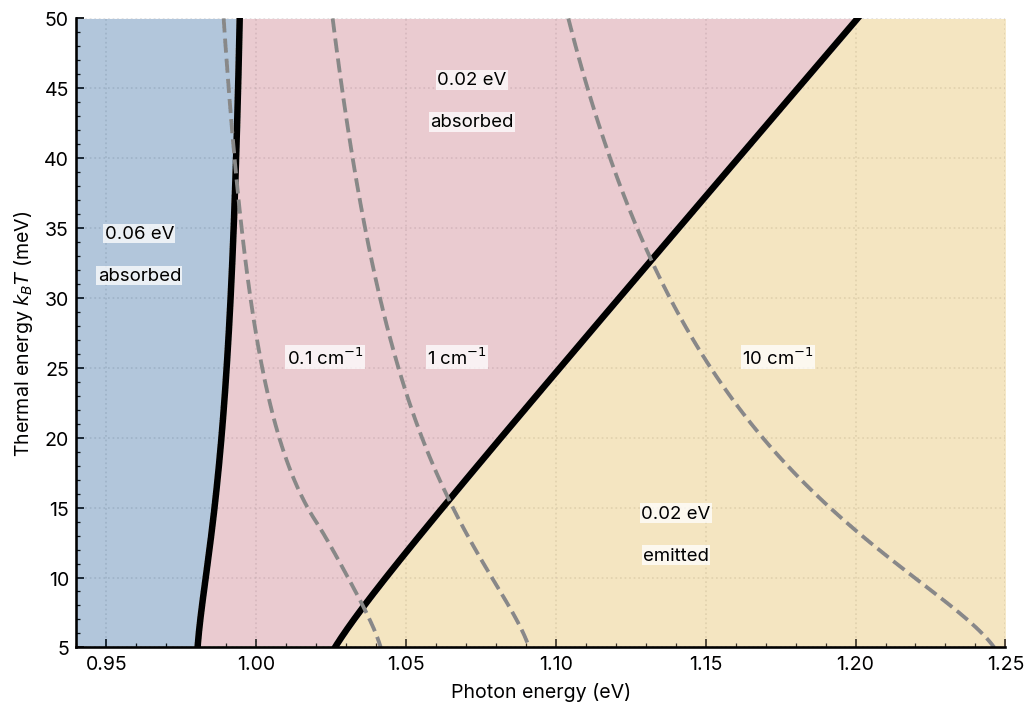

In a model semiconductor with an indirect gap $E_g=1.00$ eV, absorbing a photon also requires absorbing or emitting a phonon. Colour marks the process that contributes most; dashed curves give the total absorption coefficient. Where do the winners change?

**Setup.** For free electron-hole pairs and equal, constant couplings, a process with phonon energy $\Omega$ contributes in proportion to

$$\frac{\nu}{\Omega}(\omega-E_g\pm\Omega)^2$$

above its threshold. Here $\omega$ is the photon energy. The plus sign and $\nu=N$ belong to phonon absorption, the minus sign and $\nu=N+1$ to emission, with $N=1/(e^{\Omega/k_BT}-1)$.

**Pink against yellow.** Both use the same phonon. Let $d=\omega-E_g$. Since $(N+1)/N=e^{\Omega/k_BT}$, equality requires

$$\frac{d+\Omega}{d-\Omega}=e^{\Omega/2k_BT}\quad\Rightarrow\quad d=\Omega\coth\frac{\Omega}{4k_BT}.$$

For $k_BT\gg\Omega/4$ this becomes $d\approx4k_BT$. The phonon energy drops out: it sets both absorption's head start in threshold and emission's advantage in strength.

**Blue against pink.** Both absorb, but phonons of different energies, $\Omega_2>\Omega_1$. Equality requires

$$\frac{d+\Omega_1}{d+\Omega_2}=\sqrt{\frac{N_2\,\Omega_1}{N_1\,\Omega_2}}<\frac{\Omega_1}{\Omega_2},$$

because $N\Omega$ decreases with $\Omega$. The left side grows with $d$ and equals $\Omega_1/\Omega_2$ at $d=0$. Hence $d<0$: this boundary stays below the gap at every temperature, and approaches it in the hot limit, where $N\Omega\to k_BT$. ∎

**Test.** Between 30 and 50 meV, the right boundary moves from about 1.12 to 1.20 eV. That is 0.08 eV for 0.020 eV of thermal energy, a ratio of 4. Now follow the left boundary to the top and compare it with the 1.00 eV gridline: the gap that remains is what heating can still close.

Warming therefore lets pink take ever more ground from yellow, but blue only a bounded strip from pink.